SOLUTION KEY: STRAIN RANGE AND THERMAL-CYCLE ACCELERATION FACTOR OF A SOLDER JOINT

Problem

A ceramic chip resistor is soldered to a glass-epoxy board by two identical joints, one at each end. The temperature of the assembly is cycled between T_min and T_max.
(a) Find the shear strain range of a joint.
(b) Find the number of cycles to failure and its dependence on the temperature swing.
(c) Find the ratio of the cycles to failure in use to those in an accelerated test, when swing, cycle frequency and peak temperature all differ.
(d) Evaluate the results for a model assembly.

Notation and conventions

L is the distance from the neutral point to the centre of a joint, also written L_DNP. The neutral point is the place along the resistor where resistor and board do not move relative to each other.
h is the height of the solder between board pad and resistor termination.
α_b and α_c are the linear expansion coefficients of board and ceramic, and Δα = |α_b − α_c|.
ΔT = T_max − T_min is the full swing, and Δγ is the full range of the engineering shear strain, from its lowest to its highest value in a cycle.
N_f is the number of full cycles to failure, treated as a continuous variable. One cycle contains two reversals.
f is the number of cycles per unit time, and P = 1/f is the period.
k is the Boltzmann constant. Temperatures are absolute.

Premises

P1. Resistor and board are each at the same uniform temperature T. They stay flat and change their length by thermal expansion alone, with constant α_b and α_c.
P2. The joints are free of strain at a temperature T₀. Geometry, materials and temperature field are mirror-symmetric about the plane midway between the joints, and the response has the same symmetry.
P3. Each joint is a layer of fixed height h in small, uniform simple shear. Its shear is evaluated at the joint centre.
P4. The elastic part of the solder strain is set to zero, so that the whole range Δγ is inelastic.
P5. At fixed f and T_max the joint obeys the Coffin–Manson law in shear, with a positive fatigue ductility coefficient ε_f and a negative exponent c.
P6. Each cycle of a given kind adds the same damage d. Failure occurs when the sum reaches 1.
P7. The damage per cycle is a power of the strain range multiplied by a kinetic factor g that grows during the hold at T_max. The growth law is stated in part (c).
P8. Test and use concern the same assembly and the same failure criterion. The hold takes the same fraction φ of the period in both.

PART (a). SHEAR STRAIN RANGE [6 marks]

Step 1. Displacements. Let x run along the resistor, with x = 0 midway between the joints, which lie at x = L and x = −L. By P1, a point of each body moves along x by a uniform shift plus a thermal part proportional to x:

u_c(x) = a_c + α_c (T − T₀) x
u_b(x) = a_b + α_b (T − T₀) x

The displacement of the board relative to the resistor is the difference:

δ(x) = s + (α_b − α_c)(T − T₀) x, with s = a_b − a_c.   (1)

Step 2. Neutral point. Reflection in the plane x = 0 replaces a displacement u(x) by −u(−x). The thermal terms are unchanged by this, while a_c, a_b and therefore s change sign. By P2 the reflected state is the same state, so s = −s and s = 0. Equation (1) then gives δ(0) = 0. The neutral point is midway between the joints, and L_DNP is half of their centre-to-centre spacing.

Step 3. Shear strain. By P3 the displacement changes linearly by δ(L) across the height h, and there is no other contribution to the shear. With the sign of γ chosen to follow δ, the joint at x = L has

γ(T) = δ(L)/h = L (α_b − α_c)(T − T₀)/h.   (2)

The joint at x = −L has the opposite strain and therefore the same range.

Step 4. Range. Equation (2) is linear in T, so the extreme strains occur at T_min and T_max. Subtracting them removes T₀:

Δγ = |γ(T_max) − γ(T_min)| = L_DNP Δα ΔT/h.   (3)

The strain-free temperature therefore affects the mean strain but not the range.

PART (b). CYCLES TO FAILURE AT FIXED FREQUENCY AND PEAK TEMPERATURE [5 marks]

Step 5. Fatigue law. The Coffin–Manson law relates the inelastic strain amplitude, which is half the range, to the number of reversals 2N_f. With P4 and P5 it reads

Δγ/2 = ε_f (2N_f)^c.   (4)

Step 6. Inversion. Divide (4) by ε_f. Both sides are positive, so they may be raised to the power 1/c:

2N_f = [Δγ/(2ε_f)]^(1/c)

N_f = ½ [Δγ/(2ε_f)]^(1/c).   (5)

The factor ½ in front converts reversals to cycles. The factor 2 inside the bracket converts the range to an amplitude.

Step 7. Dependence on the swing. Define n = −1/c, which is positive because c is negative. Inserting (3) into (5) gives

N_f = ½ [2ε_f h/(L_DNP Δα)]^n (ΔT)^(−n).   (6)

At fixed f and T_max the bracket does not depend on ΔT. Hence

N_f ∝ (ΔT)^(−n), with n = −1/c.   (7)

Equivalently, d ln N_f/d ln ΔT = −n.

Step 8. Ratio for a change of swing alone. If use and test differ in ΔT but share f and T_max, all other factors of (6) cancel:

N_f,use/N_f,test = (ΔT_test/ΔT_use)^n.   (8)

PART (c). FREQUENCY, PEAK TEMPERATURE AND ACCELERATION FACTOR [9 marks]

Step 9. Life from damage per cycle. By P6 the damage after N cycles is N d. Setting it equal to 1 at failure gives

N_f = 1/d.   (9)

Step 10. Form of the damage. By P7,

d = B (Δγ)^n g_h,   (10)

where B is a positive constant and g_h is the value of g at the end of the hold. The exponent n is that of (7), so that (9) and (10) return N_f ∝ (ΔT)^(−n) whenever g_h is fixed.

Step 11. Growth during the hold. The kinetic premise is that g starts from zero in each cycle and that its power 1/m grows at a constant rate r during the hold:

d(g^(1/m))/dt = r, with 0 < m < 1.   (11)

Carrying out the derivative gives dg/dt = m r g^(1 − 1/m) for g > 0. The exponent 1 − 1/m is negative, so the growth of g slows down as g increases. Integrating (11) over the hold time t_h from g = 0 gives g_h^(1/m) = r t_h, and therefore

g_h = (r t_h)^m.   (12)

Step 12. Temperature and frequency. The rate is taken to be thermally activated, with activation energy Q and a constant prefactor r₀:

r = r₀ exp[−Q/(k T_max)].   (13)

By P8 the hold time is t_h = φ/f. Inserting this and (13) into (12) gives

g_h = (r₀ φ)^m f^(−m) exp[−mQ/(k T_max)].   (14)

Step 13. Life for general conditions. Define the apparent activation energy

E_a = mQ.   (15)

Equations (9), (10) and (14) combine to

N_f = B^(−1) (r₀ φ)^(−m) (Δγ)^(−n) f^m exp[E_a/(k T_max)].   (16)

The exponent of f is positive because a higher frequency shortens the hold and so reduces the damage per cycle. The sign in the exponential is positive because a lower peak temperature slows the growth of g.

Step 14. Acceleration factor. Define AF as a ratio of cycle numbers:

AF = N_f,use/N_f,test.

Write (16) once for use and once for test, then divide. By P8 the constants B, r₀ and φ cancel. By (3) the ratio of the strain ranges is the ratio of the swings, because L_DNP, Δα and h also cancel. The result is the Norris–Landzberg form:

AF = (ΔT_test/ΔT_use)^n (f_use/f_test)^m exp[(E_a/k)(1/T_max,use − 1/T_max,test)].   (17)

Step 15. Agreement with part (b). Equations (5) and (16) describe the same life. With Δγ and n held fixed, (5) gives N_f ∝ ε_f^n. The ductility coefficient must therefore carry the dependence on frequency and peak temperature:

ε_f,use/ε_f,test = {(f_use/f_test)^m exp[(E_a/k)(1/T_max,use − 1/T_max,test)]}^(1/n).   (18)

A value of ε_f determined under test conditions thus gives N_f,test directly from (5). For the use conditions it must first be converted by (18), or N_f,test must be multiplied by AF. The two routes are equivalent.

Step 16. Ratio of times. The time to failure is N_f/f. The ratio of times is therefore

AF_t = AF (f_test/f_use) = (ΔT_test/ΔT_use)^n (f_test/f_use)^(1−m) exp[(E_a/k)(1/T_max,use − 1/T_max,test)].   (19)

The frequency ratio is inverted here relative to (17), and its exponent is 1 − m.

CHECKS ON AN ANSWER [3 marks]

Identical conditions. If use and test coincide, every factor in (17) equals 1, so AF = 1.

Sign of the exponent. At fixed swings, frequencies and T_max,use, equation (17) gives d ln AF/dT_max,test = E_a/(k T_max,test²). This is positive, so a hotter test has the larger acceleration factor. An answer with the two reciprocal temperatures exchanged fails this check.

Length. If the full spacing of the joints is inserted in place of L_DNP, equation (3) gives twice the correct strain range. Equation (5) then gives a life too short by the factor 2^n. The acceleration factor does not reveal this error, because the length cancels in (17).

Kinetic factors. By (12), the frequency factor and the exponential in (17) together equal

g_h,test/g_h,use = [(r_test P_test)/(r_use P_use)]^m.   (20)

Since m is positive, this is below 1 exactly when r_test P_test is smaller than r_use P_use. A hotter test can therefore have a smaller kinetic factor g_h than use, if its period is short enough.

PART (d). NUMERICAL ILLUSTRATION [7 marks]

Data. The model assembly is a ceramic chip resistor on a glass-epoxy board with L_DNP = 1.5 mm and h = 0.15 mm. The expansion coefficients are assumed to be α_b = 1.6 × 10⁻⁵ per K and α_c = 6 × 10⁻⁶ per K.

The test runs between 240 K and 400 K with a period of 3600 s. Use runs between 300 K and 340 K with a period of 43200 s.

The fatigue parameters are likewise assumed: ε_f = 0.3 under the test conditions, c = −0.5, m = 0.3 and Q = 0.4 eV.

Strain ranges. The swings are ΔT_test = 160 K and ΔT_use = 40.0 K. The difference of the expansion coefficients is Δα = 1.00 × 10⁻⁵ per K. Equation (3) gives

Δγ_test = 0.0160
Δγ_use = 0.00400

Life in the test. The exponent is n = −1/c = 2.00. Since ε_f refers to the test conditions, equation (5) applies directly:

N_f,test = ½ [Δγ_test/(2ε_f)]^(1/c) = 703 cycles.

Acceleration factor. Equation (15) gives E_a = 0.120 eV. The frequency ratio is f_use/f_test = P_test/P_use = 0.0833. The three factors of (17) are

swing: 16.0
frequency: 0.475
peak temperature: 1.85

Their product is

AF = 14.0.

The frequency factor and the peak-temperature factor multiply to 0.877, which is below 1. In this model the longer hold in use outweighs the higher peak temperature of the test, and AF is smaller than the swing factor alone. Equation (20) gives the same value from r_test P_test/(r_use P_use) = 0.646 raised to the power m.

The acceleration factor rises with the test period and passes the swing factor at P_test = 5570 s, where r_test P_test equals r_use P_use. The plot shows AF from (17) against P_test, together with the product of the swing and frequency factors alone, for a test between 240 K and 400 K and use between 300 K and 340 K with a period of 43200 s. The fatigue parameters are held at n = 2.00, m = 0.3 and Q = 0.4 eV.

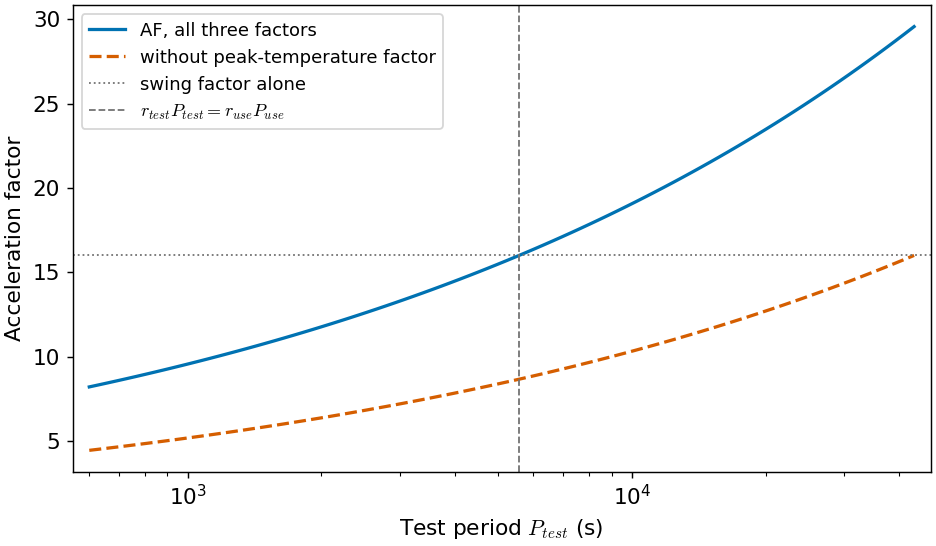

Life in use. Multiplying the test life by AF gives

N_f,use = AF × N_f,test = 9870 cycles.

The other route gives the same life: equation (18) converts the ductility coefficient to ε_f,use = 0.281, and (5) with Δγ_use then returns 9870 cycles.

Times. Multiplying each cycle number by its period, with 86400 s to the day, gives 29.3 days to failure in the test and 4930 days in use. Their ratio is AF_t = 168, in agreement with (19).

Answer for the model assembly: the joint shear range is 0.0160 in the test and 0.00400 in use, and one test cycle does the damage of 14.0 use cycles.